For a restricted open-shell Hartree--Fock (ROHF) determinant $\Phi_0$ the noniterative triples correction to CCSD is
\begin{equation}
E_{(T)}=\frac1{36}\sum_{ijk\,abc} t^{abc}_{ijk}(c)\,D^{abc}_{ijk}\left[t^{abc}_{ijk}(c)+t^{abc}_{ijk}(d)\right],
\label{ET}
\end{equation}
\begin{equation}
D^{abc}_{ijk}\,t^{abc}_{ijk}(c)=P(i/jk)P(a/bc)\Big[\sum_e t^{ae}_{jk}\langle ei\|bc\rangle-\sum_m t^{bc}_{im}\langle ma\|jk\rangle\Big],
\label{tc}
\end{equation}
\begin{equation}
D^{abc}_{ijk}\,t^{abc}_{ijk}(d)=P(i/jk)P(a/bc)\left[t_i^a\langle jk\|bc\rangle+f_{ia}\,t_{jk}^{bc}\right].
\label{td}
\end{equation}
Conventions: orbitals are real; $i,j,k,m$ are occupied and $a,b,c,e$ virtual spin orbitals; $\langle pq\|rs\rangle$ is antisymmetrised; $D^{abc}_{ijk}=f_{ii}+f_{jj}+f_{kk}-f_{aa}-f_{bb}-f_{cc}$; and $P(i/jk)X_{ijk}=X_{ijk}-X_{jik}-X_{kji}$, likewise for $P(a/bc)$. The singles and doubles amplitudes are those of CCSD. The orbitals are semicanonical: for each spin, the occupied--occupied and virtual--virtual blocks of the Fock matrix are diagonal.

\paragraph{Comment 1. Why $f_{ia}$ survives.}
Take a doublet with a doubly occupied orbital $d$, a singly occupied orbital $s$ (spin $\alpha$) and a virtual orbital $p$. In the charge-cloud notation $(pq|rs)$ the Fock elements between $d$ and $p$ are
\begin{equation}
f^\beta_{dp}=h_{dp}+(dp|dd)+(dp|ss),\qquad f^\alpha_{dp}=f^\beta_{dp}-(ds|sp).
\end{equation}
ROHF rotates $d$ towards $p$ for both spins together, so the energy is stationary when the sum of the two elements vanishes, not each one. Hence
\begin{equation}
f^\beta_{dp}=\tfrac12(ds|sp),\qquad f^\alpha_{dp}=-\tfrac12(ds|sp).
\label{brill}
\end{equation}
A rotation between $d$ and $s$ changes the $\beta$ determinant alone and gives $f^\beta_{ds}=0$; one between $s$ and $p$ changes the $\alpha$ determinant alone and gives $f^\alpha_{sp}=0$. What remains is the exchange with the open shell in (\ref{brill}). For RHF and UHF every $f_{ia}$ is a separate stationarity condition and vanishes.

\paragraph{Comment 2. Counting orders.}
Let the diagonal of the semicanonical Fock matrix be the zeroth-order operator. Then $f_{ia}$ and the two-electron integrals are of first order. The doubles start at first order and $t(c)$ at second order. The term $f_{ia}t_{jk}^{bc}$ therefore enters $E_{(T)}$ at order $2+1+1=4$. With $f_{ia}\neq0$ the singles also start at first order, since $t_i^a=f_{ia}/(f_{ii}-f_{aa})$ to that order. So the term $t_i^a\langle jk\|bc\rangle$ is of fourth order too. If $f_{ia}=0$, the singles start at second order at the earliest, and their term at fifth.

\paragraph{Comment 3. The smallest model.}
A triple excitation needs three occupied and three virtual spin orbitals. For a model doublet of the NH$_2$ kind let three active electrons occupy
\begin{equation}
i=d\beta,\quad j=d\alpha,\quad k=s\alpha,\qquad\text{with virtuals}\quad a=p\beta,\quad b=p\alpha,\quad c=q\alpha .
\end{equation}
Keep one single excitation, $i\to a$, and one pair excitation, $jk\to bc$. Write $f=f_{ia}$ and $v=\langle jk\|bc\rangle$, and let $e_1=f_{aa}-f_{ii}$ and $e_2=f_{bb}+f_{cc}-f_{jj}-f_{kk}$ be positive. Let one further integral, $u=\langle ab\|ib\rangle$, be nonzero: it changes the hopping $i\to a$ when $b$ is occupied. Measured from the energy of $\Phi_0$, the couplings are
\begin{equation}
f(a^\dagger i+i^\dagger a)+v(b^\dagger c^\dagger kj+j^\dagger k^\dagger cb)+u\,b^\dagger b\,(a^\dagger i+i^\dagger a).
\end{equation}
They close on four determinants, $\Phi_0$, $S=a^\dagger i\Phi_0$, $D=b^\dagger c^\dagger kj\Phi_0$ and $T=a^\dagger i\,b^\dagger c^\dagger kj\Phi_0$, in which
\begin{equation}
H=\begin{pmatrix}0&f&v&0\\ f&e_1&0&v\\ v&0&e_2&f+u\\ 0&v&f+u&e_1+e_2\end{pmatrix}.
\label{H}
\end{equation}
The value of $f$ is taken from (\ref{brill}). The $\alpha$ partner of this element is left out, so the model conserves $S_z$ but not $S^2$. Its energies are those of the matrix (\ref{H}) and not of the molecule.

\paragraph{Comment 4. Where the 36 goes.}
Both $t(c)$ and $t(d)$ change sign when two occupied or two virtual labels are exchanged. Their product does not. The $3!\times3!=36$ orderings of the one triple thus give equal terms and cancel the prefactor. With $t_1=t_i^a$ and $t_2=t_{jk}^{bc}$, the permutations in (\ref{tc}) leave $t_2\langle bi\|ba\rangle=ut_2$, and those in (\ref{td}) leave the two terms as written:
\begin{equation}
W_c=u\,t_2,\qquad W_d=v\,t_1+f\,t_2,\qquad D^{abc}_{ijk}=-(e_1+e_2).
\end{equation}
The general statement becomes
\begin{equation}
E_{(T)}=-\frac{W_c\,(W_c+W_d)}{e_1+e_2}.
\label{model}
\end{equation}

\paragraph{Comment 5. The connected triple is what the product leaves over.}
The full cluster wavefunction is $\Phi_0+t_1S+t_2D+(t_1t_2+t_3)T$, with energy $E=ft_1+vt_2$. The rows $S$ and $D$ of the eigenvalue equation read
\begin{equation}
f+e_1t_1-ft_1^2+vt_3=0,
\label{S}
\end{equation}
\begin{equation}
v+(e_2+ut_1)t_2-vt_2^2+(f+u)t_3=0.
\label{Drow}
\end{equation}
Subtract $t_2$ times the first and $t_1$ times the second from row $T$. The disconnected sources $vt_1+ft_2$ cancel, and
\begin{equation}
ut_2(1-t_1^2)+\left[e_1+e_2-2vt_2-(2f+u)t_1\right]t_3=0.
\label{T}
\end{equation}
At lowest order $t_3=-ut_2/(e_1+e_2)$, which is $t(c)$. The element $f$ has dropped out of this source, although it couples $D$ to $T$ in (\ref{H}).

\paragraph{Comment 6. The energy answers to both sources.}
Switching on $t_3$ shifts the other amplitudes. At leading order (\ref{S}) and (\ref{Drow}) give $\delta t_1=-vt_3/e_1$ and $\delta t_2=-(f+u)t_3/e_2$. With $t_1=-f/e_1$ and $t_2=-v/e_2$ the energy changes by
\begin{equation}
\delta E=f\,\delta t_1+v\,\delta t_2=t_3\left[vt_1+(f+u)t_2\right]=t_3\,(W_c+W_d).
\end{equation}
Inserting $t_3=-W_c/(e_1+e_2)$ gives (\ref{model}). One factor of $E_{(T)}$ is thus the amplitude, made by the connected source. The other is the response of singles and doubles to it, and this contains $f_{ia}t_{jk}^{bc}$.

\paragraph{Comment 7. Why $t(d)$ comes once and not twice.}
The square $(W_c+W_d)^2$ would suggest a cross term $2W_cW_d$. At first order in the amplitudes, $W_d=-(e_1+e_2)t_1t_2$, so $t(d)=t_1t_2$: the disconnected triple is the product that CCSD already holds in its exponential. The term $ut_1t_2$ in (\ref{Drow}) gives CCSD the energy $ut_1t_2^2=W_ct_1t_2$. The cross term in (\ref{model}) gives the same amount again. Each part carries half of the interference.

\paragraph{Comment 8. Agreement through fourth order.}
Without $t_3$, equations (\ref{S}) and (\ref{Drow}) are quadratic and solved in turn:
\begin{equation}
t_1=\frac{-2f}{e_1+\sqrt{e_1^2+4f^2}},\qquad t_2=\frac{-2v}{g+\sqrt{g^2+4v^2}},\qquad g=e_2+ut_1 .
\label{ccsd}
\end{equation}
Expanding $E_{\rm CCSD}=ft_1+vt_2$ in the couplings gives the second-order energy $-f^2/e_1-v^2/e_2$, no third-order term, and the fourth-order term
\begin{equation}
E^{[4]}_{\rm CCSD}=\frac{f^4}{e_1^3}+\frac{v^4}{e_2^3}-\frac{ufv^2}{e_1e_2^2}.
\end{equation}
Equation (\ref{model}) with first-order amplitudes adds
\begin{equation}
E^{[4]}_{(T)}=-\frac{uv^2}{e_2(e_1+e_2)}\left[\frac{f+u}{e_2}+\frac{f}{e_1}\right].
\label{T4}
\end{equation}
The sum of the two is the fourth-order coefficient of the lowest root of $\det(H-E)=0$. For this model CCSD with (\ref{model}) is therefore correct through fourth order. Dropping $f_{ia}t_{jk}^{bc}$ removes $-ufv^2/[e_2^2(e_1+e_2)]$ from (\ref{T4}) and spoils the agreement at that order.

\paragraph{Comment 9. Numbers.}
Assume $(ds|sp)=$ 2 eV, which by (\ref{brill}) gives $f=$ 1 eV. Assume further $v=$ 2 eV, $u=$ 1.5 eV, $e_1=$ 12 eV and $e_2=$ 25 eV. Equation (\ref{ccsd}) yields $t_1=$ −0.0828 and $t_2=$ −0.0799. The energies, relative to $\Phi_0$ in the first two rows, are:

\begin{center}
\begin{tabular}{lr}
Quantity & Energy (meV)\\ \hline
CCSD & -242.535\\
Lowest eigenvalue of $H$ & -243.692\\
Eigenvalue minus CCSD & -1.157\\
$E_{(T)}$, equation (\ref{model}) & -1.183\\
$E_{(T)}$ without $f_{ia}t_{jk}^{bc}$ & -0.924\\
$E_{(T)}$ without $t(d)$ & -0.388
\end{tabular}
\end{center}

The complete correction misses the difference between the eigenvalue and CCSD by less than one twentieth of that difference. Without the $f_{ia}$ term the miss is more than four times as large.

The plot below shows the last four energies of the table as functions of $(ds|sp)=2f$, with $v=$ 2 eV, $u=$ 1.5 eV, $e_1=$ 12 eV and $e_2=$ 25 eV held fixed. The three forms of the correction coincide at $f=0$ and separate as the exchange with the open shell grows. The complete $E_{(T)}$ stays close to the difference between the eigenvalue and CCSD, while the correction without $f_{ia}t_{jk}^{bc}$ falls increasingly short and the one without $t(d)$ hardly changes.

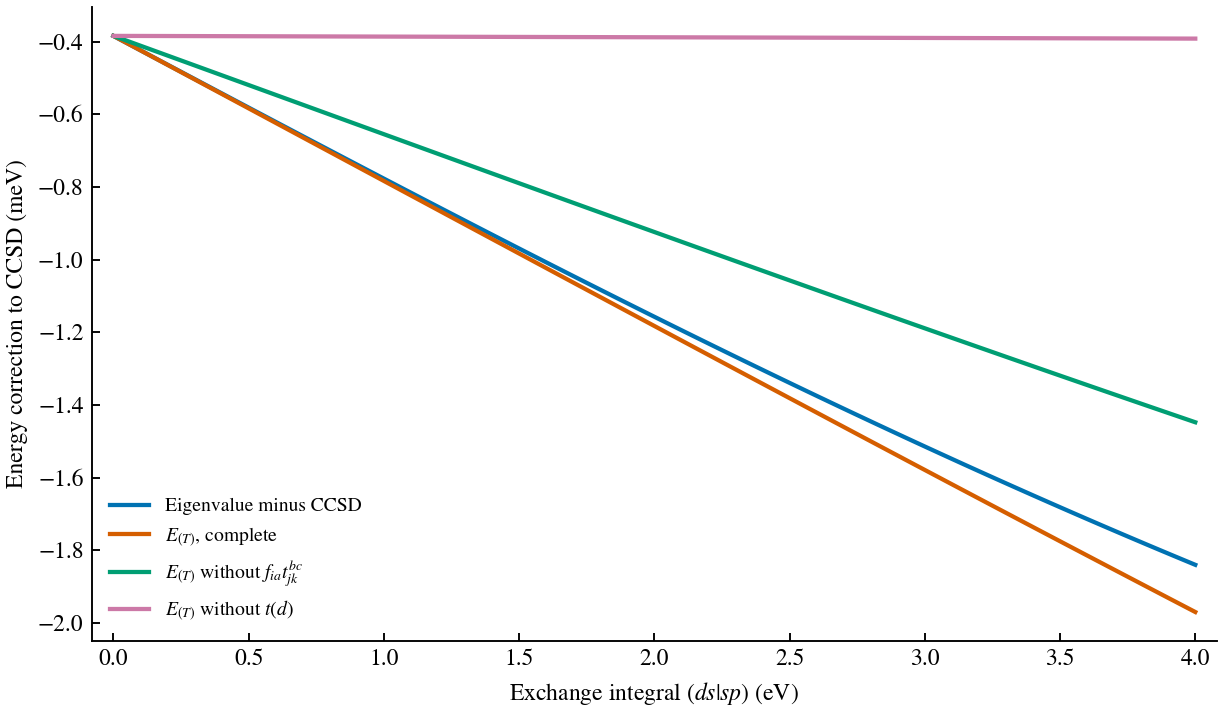

\paragraph{Comment 10. What semicanonical orbitals repair.}
ROHF fixes the spaces of doubly occupied, singly occupied and virtual orbitals, but not the orbitals within each. A canonicalisation chooses them, and its choice need not diagonalise $f^\alpha$ and $f^\beta$. Add to the model a second $\beta$ virtual $a'$, higher than $a$ by $\delta>0$ and without any coupling in semicanonical orbitals. It cannot change the energy. Now rotate:
\begin{equation}
\tilde a=a\cos\theta+a'\sin\theta,\qquad \tilde a'=-a\sin\theta+a'\cos\theta .
\end{equation}
The Fock matrix acquires the off-diagonal element $\delta\sin\theta\cos\theta$. If it is ignored and (\ref{ET}) is used with diagonal denominators, then with $x=\sin^2\theta$ and $\Delta=e_1+e_2$
\begin{equation}
E_{\rm diag}=-W_c(W_c+W_d)\left[\frac{1-x}{\Delta+x\delta}+\frac{x}{\Delta+(1-x)\delta}\right].
\end{equation}
The weights add to one and, for $0<x<1$, both denominators exceed $\Delta$. The bracket is then smaller than $1/\Delta$, and the result depends on $\theta$. For an assumed $\delta=$ 8 eV and an assumed $x=$ 0.25, $E_{\rm diag}=$ -1.096 meV, against -1.183 meV from (\ref{model}).

Keeping the whole matrix $\mathbf\Delta$ of triple excitation energies restores the value, because $\mathbf W_c^{T}\mathbf\Delta^{-1}(\mathbf W_c+\mathbf W_d)$ is unchanged when vectors and matrix rotate together. Semicanonical orbitals make $\mathbf\Delta$ diagonal, and the inverse reduces to the division in (\ref{ET}).

The same argument covers the general case. All canonicalisations of one ROHF determinant have the same $\alpha$ and $\beta$ densities, hence the same Fock operators and the same occupied and virtual spaces for each spin. Diagonalising the blocks leads them all to the same semicanonical orbitals, up to signs and rotations among degenerate levels. Signs cancel in the products of (\ref{ET}), and degenerate levels share their denominators. With CCSD amplitudes converged for the full Fock matrix, $E_{(T)}$ is then independent of the canonicalisation. The rotation acts within the occupied and within the virtual space, so $\sum_{ia}f_{ia}^2$ is conserved: semicanonicalisation does not remove $f_{ia}$, and its term in (\ref{td}) has to stay.